# Changing frame with a time-dependent unitary: the sign of the inertial term

## Setting

A flux-tuned transmon (frequency $\omega_q$) is coupled with strength $g$ to a resonator (frequency $\omega_r$). Model premises:

- the coupling conserves the excitation number, and $g$ is real and constant;
- the basis states do not depend on flux;
- there is no dissipation.

In the one-excitation block take $|{\uparrow}\rangle=|1_q,0_r\rangle$, $|{\downarrow}\rangle=|0_q,1_r\rangle$ and $\Delta=\omega_q-\omega_r$. The mean energy gives a common phase and is dropped:

$$H(t)=\frac{\hbar\Delta(t)}{2}\sigma_z+\hbar g\,\sigma_x .$$

**Frame.** Define $\psi'$ by $\psi=R\psi'$, with the Schrieffer-Wolff rotation

$$R=e^{S},\qquad S=-\frac{i\theta}{2}\sigma_y,\qquad \tan\theta=\frac{2g}{\Delta},\qquad \Omega=\sqrt{\Delta^2+4g^2}.$$

To first order in $g/\Delta$, $\theta=2g/\Delta$; this $S$ solves $[S,H_0]=V$ with $H_0=\hbar\Delta\sigma_z/2$ and $V=\hbar g\sigma_x$. The full angle removes the coupling to all orders in this block:

$$R^\dagger HR=\frac{\hbar\Omega}{2}\sigma_z .$$

**Ramp.** From $t=0$ to $T$ the angle grows from $\theta_0$ to $\theta_1$, with $0<\theta_0<\theta_1\le\pi/2$, such that $\cos\theta$ falls linearly in time. Since $\Omega=2g/\sin\theta$,

$$\dot\theta=\kappa\,\Omega,\qquad \kappa=\frac{\cos\theta_0-\cos\theta_1}{2gT}.$$

The flux pulse must produce $\Delta(t)=2g\cot\theta(t)$. For a symmetric SQUID the model uses

$$\hbar\omega_q=\sqrt{8E_CE_J|\cos(\pi\Phi/\Phi_0)|}-E_C,\qquad \Phi_0=\frac{h}{2e}.$$

Assumed parameters:

| Quantity | Value |
|---|---|
| $g/2\pi$ | 100 MHz |
| $\omega_r/2\pi$ | 5 GHz |
| $E_C/h$ | 0.25 GHz |
| $E_J/h$ | 20 GHz |

The ramp takes $T=$ 1 ns and moves $\omega_q/2\pi$ from 6 GHz down to the resonator. The flux goes from 0.0691 $\Phi_0$ to 0.258 $\Phi_0$, the angle from $\theta_0=$ 0.197 to $\theta_1=\pi/2$, and $\kappa=$ 0.780.

**Question.** The system starts in $|{\uparrow}\rangle$. What is the probability $P$ of finding it in $|{\uparrow}\rangle$ at $T$?

## Attempt (WRONG: sign slip inside)

For $\psi'=R\psi$ the rule is

$$H'=RHR^\dagger+i\hbar\dot RR^\dagger .$$

Here $\psi=R\psi'$, so swap $R$ and $R^\dagger$:

$$H'=R^\dagger HR+i\hbar R^\dagger\dot R\qquad\text{(W, wrong)}$$

With $\dot R=-\frac{i\dot\theta}{2}\sigma_yR$ this becomes

$$H'_-=\frac{\hbar\Omega}{2}\left(\sigma_z+\kappa\sigma_y\right).$$

The matrix in brackets is constant, so $H'_-$ commutes with itself at different times. Put

$$\delta=\theta_1-\theta_0,\quad \bar\theta=\frac{\theta_0+\theta_1}{2},\quad \lambda=\sqrt{1+\kappa^2},\quad \alpha=\lambda\int_0^T\Omega\,dt=\frac{\lambda\delta}{\kappa}.$$

Then

$$U'_-=\cos\frac{\alpha}{2}-\frac{i}{\lambda}\sin\frac{\alpha}{2}\,(\sigma_z+\kappa\sigma_y).$$

Returning to the laboratory frame, $P_-=|\langle{\uparrow}|R(\theta_1)U'_-R^\dagger(\theta_0)|{\uparrow}\rangle|^2$, that is

$$P_-=\left[\cos\frac{\alpha}{2}\cos\frac{\delta}{2}-\frac{\kappa}{\lambda}\sin\frac{\alpha}{2}\sin\frac{\delta}{2}\right]^2+\left[\frac{\cos\bar\theta}{\lambda}\sin\frac{\alpha}{2}\right]^2 .$$

Wrong answer: $P_-=$ 0.202.

## Symptom

**The state leaves too fast.** Write $\psi=(a,b)$ in the laboratory frame. The Schrödinger equation gives

$$\frac{d|a|^2}{dt}=2g\,\mathrm{Im}(a^*b)\ge-2g|a||b| .$$

Set $|a|=\cos\chi$, $|b|=\sin\chi$ with $0\le\chi\le\pi/2$. Between the end points of this interval $\dot\chi\le g$. Starting from $\chi=0$, and for $gT\le\pi/2$,

$$P\ge\cos^2(gT),$$

whatever the flux pulse. Here the bound is 0.655. The attempt's 0.202 lies below it, so no detuning pulse can produce that answer with this $g$.

**The state moves without a Hamiltonian.** Return from (W) to the laboratory frame:

$$i\hbar\dot\psi=i\hbar\dot R\psi'+R\left(R^\dagger HR+i\hbar R^\dagger\dot R\right)\psi'=\left(H+2i\hbar\dot RR^\dagger\right)\psi .$$

For $H=0$ the state should stand still, but (W) makes it rotate whenever $\dot R\ne0$. A mere choice of frame has produced a force.

## Faulty line

It is (W). Swapping $R$ and $R^\dagger$ in $i\hbar\dot RR^\dagger$ gives

$$i\hbar\,\frac{dR^\dagger}{dt}R,$$

with the derivative on $R^\dagger$. The attempt left the derivative on $R$. Moving it there costs a sign, because

$$0=\frac{d}{dt}(R^\dagger R)=\frac{dR^\dagger}{dt}R+R^\dagger\dot R .$$

## Mended derivation

**Convention A: $\psi'=R\psi$.** Differentiate and insert $\psi=R^\dagger\psi'$:

$$i\hbar\dot\psi'=i\hbar\dot R\psi+RH\psi=\left(RHR^\dagger+i\hbar\dot RR^\dagger\right)\psi' .$$

**Convention B: $\psi=R\psi'$.** Differentiate the definition:

$$i\hbar\dot R\psi'+i\hbar R\dot\psi'=HR\psi' .$$

Multiply by $R^\dagger$ and solve for $i\hbar\dot\psi'$:

$$i\hbar\dot\psi'=\left(R^\dagger HR-i\hbar R^\dagger\dot R\right)\psi' .$$

**Evolution operators.** Insert $\psi(t)=U(t,t_0)\psi(t_0)$ into each definition:

| | A: $\psi'=R\psi$ | B: $\psi=R\psi'$ |
|---|---|---|
| $H'$ | $RHR^\dagger+i\hbar\dot RR^\dagger$ | $R^\dagger HR-i\hbar R^\dagger\dot R$ |
| $U'(t,t_0)$ | $R(t)\,U\,R^\dagger(t_0)$ | $R^\dagger(t)\,U\,R(t_0)$ |

**Exponential form.** Let $R=e^S$ with $S$ a finite, anti-Hermitian, differentiable matrix, and write $\mathrm{ad}_S(X)=[S,X]$. Define $F(s)=(\partial_te^{sS})e^{-sS}$. Then $F(0)=0$ and

$$\frac{dF}{ds}=e^{sS}\dot Se^{-sS}=\sum_{n=0}^{\infty}\frac{s^n}{n!}\,\mathrm{ad}_S^n(\dot S).$$

Integrate from $s=0$ to 1:

$$\text{A:}\quad i\hbar\dot RR^\dagger=i\hbar\sum_{n=0}^{\infty}\frac{\mathrm{ad}_S^n(\dot S)}{(n+1)!}.$$

Convention B follows from $S\to-S$:

$$\text{B:}\quad -i\hbar R^\dagger\dot R=-i\hbar\sum_{n=0}^{\infty}\frac{(-1)^n\,\mathrm{ad}_S^n(\dot S)}{(n+1)!}.$$

The swap reverses the terms with even $n$ and keeps those with odd $n$. Reversing the whole series of A is therefore wrong too, unless the odd terms vanish.

**A case with odd terms.** Let the model coupling carry a phase $\varphi(t)$, $V=\hbar g(\sigma_x\cos\varphi+\sigma_y\sin\varphi)$, at fixed $\theta$. The generator is

$$S=-\frac{i\theta}{2}(\sigma_y\cos\varphi-\sigma_x\sin\varphi),\qquad [S,\dot S]=-\frac{i\theta^2\dot\varphi}{2}\sigma_z .$$

Because $\mathrm{ad}_S^2(\dot S)=-\theta^2\dot S$, the series sums to

$$-i\hbar R^\dagger\dot R=\frac{\hbar\dot\varphi}{2}\left[(1-\cos\theta)\sigma_z+\sin\theta\,(\sigma_x\cos\varphi+\sigma_y\sin\varphi)\right].$$

The $\sigma_z$ part comes from odd $n$. Line (W) would give this level shift the wrong sign.

**Back to the ramp.** With constant coupling phase, $[S,\dot S]=0$ and the $n=0$ term remains:

$$H'_+=\frac{\hbar\Omega}{2}\left(\sigma_z-\kappa\sigma_y\right).$$

Relative to the attempt, $\kappa\to-\kappa$ in the bracket, while $\lambda$ and $\alpha$ keep their values:

$$P_+=\left[\cos\frac{\alpha}{2}\cos\frac{\delta}{2}+\frac{\kappa}{\lambda}\sin\frac{\alpha}{2}\sin\frac{\delta}{2}\right]^2+\left[\frac{\cos\bar\theta}{\lambda}\sin\frac{\alpha}{2}\right]^2 .$$

Correct answer: $P_+=$ 0.678, above the bound 0.655.

## Size of the error

Subtract the two probabilities:

$$P_+-P_-=\frac{\kappa}{\sqrt{1+\kappa^2}}\,\sin\alpha\,\sin\delta .$$

For the 1 ns ramp this is 0.476.

**Origin.** In the laboratory frame the slip adds the spurious term $2i\hbar\dot RR^\dagger=\hbar\dot\theta\,\sigma_y$. Its strength relative to the true coupling is

$$\frac{\dot\theta}{g}=\frac{2\kappa}{\sin\theta},$$

which falls from 7.96 at the start to 1.56 at the end. The spurious coupling exceeds the true one throughout this ramp.

**Sudden limit.** For $T\to0$ at fixed end angles, $\kappa\to\infty$ and $\alpha\to\delta$. Then $P_+\to1$: the state has no time to change. The slip gives $P_-\to\cos^2\delta=$ 0.0385.

**Slow ramps.** The error obeys

$$|P_+-P_-|\le\frac{\kappa}{\sqrt{1+\kappa^2}}\sin\delta,\qquad \kappa\propto\frac1T .$$

For the same end points and $T=$ 10 ns the bound is 0.0763.

Ramp time $T$ is varied up to 10 ns in the plot of $P_+$ and $P_-$, with $g/2\pi=$ 100 MHz and the end angles $\theta_0=$ 0.197 and $\theta_1=\pi/2$ held fixed. For the shortest ramps $P_+$ is close to 1 and $P_-$ close to 0.0385. For longer ramps the curves cross repeatedly, wherever $\sin\alpha=0$, and the largest gaps between crossings shrink.

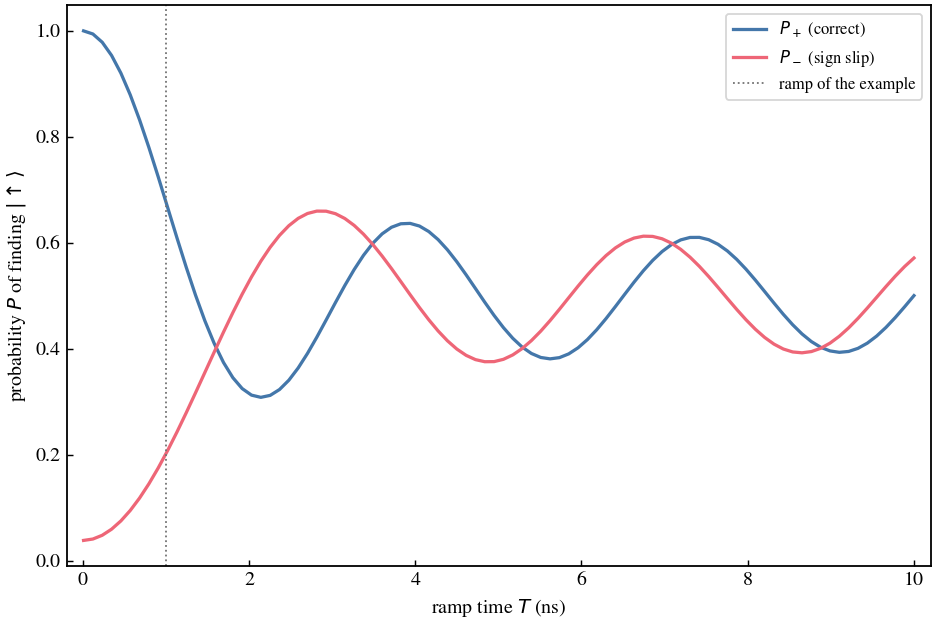

**Where the slip hides.** Since $\sigma_zH'_+\sigma_z=H'_-$, both signs give the same transition probability between the instantaneous eigenstates of $H$:

$$P_{\rm flip}=\frac{\kappa^2}{1+\kappa^2}\sin^2\frac{\alpha}{2},$$

here 0.306. A check that starts in one such eigenstate and reads out the other cannot detect the error. Starting and reading out in the bare basis does detect it in this ramp.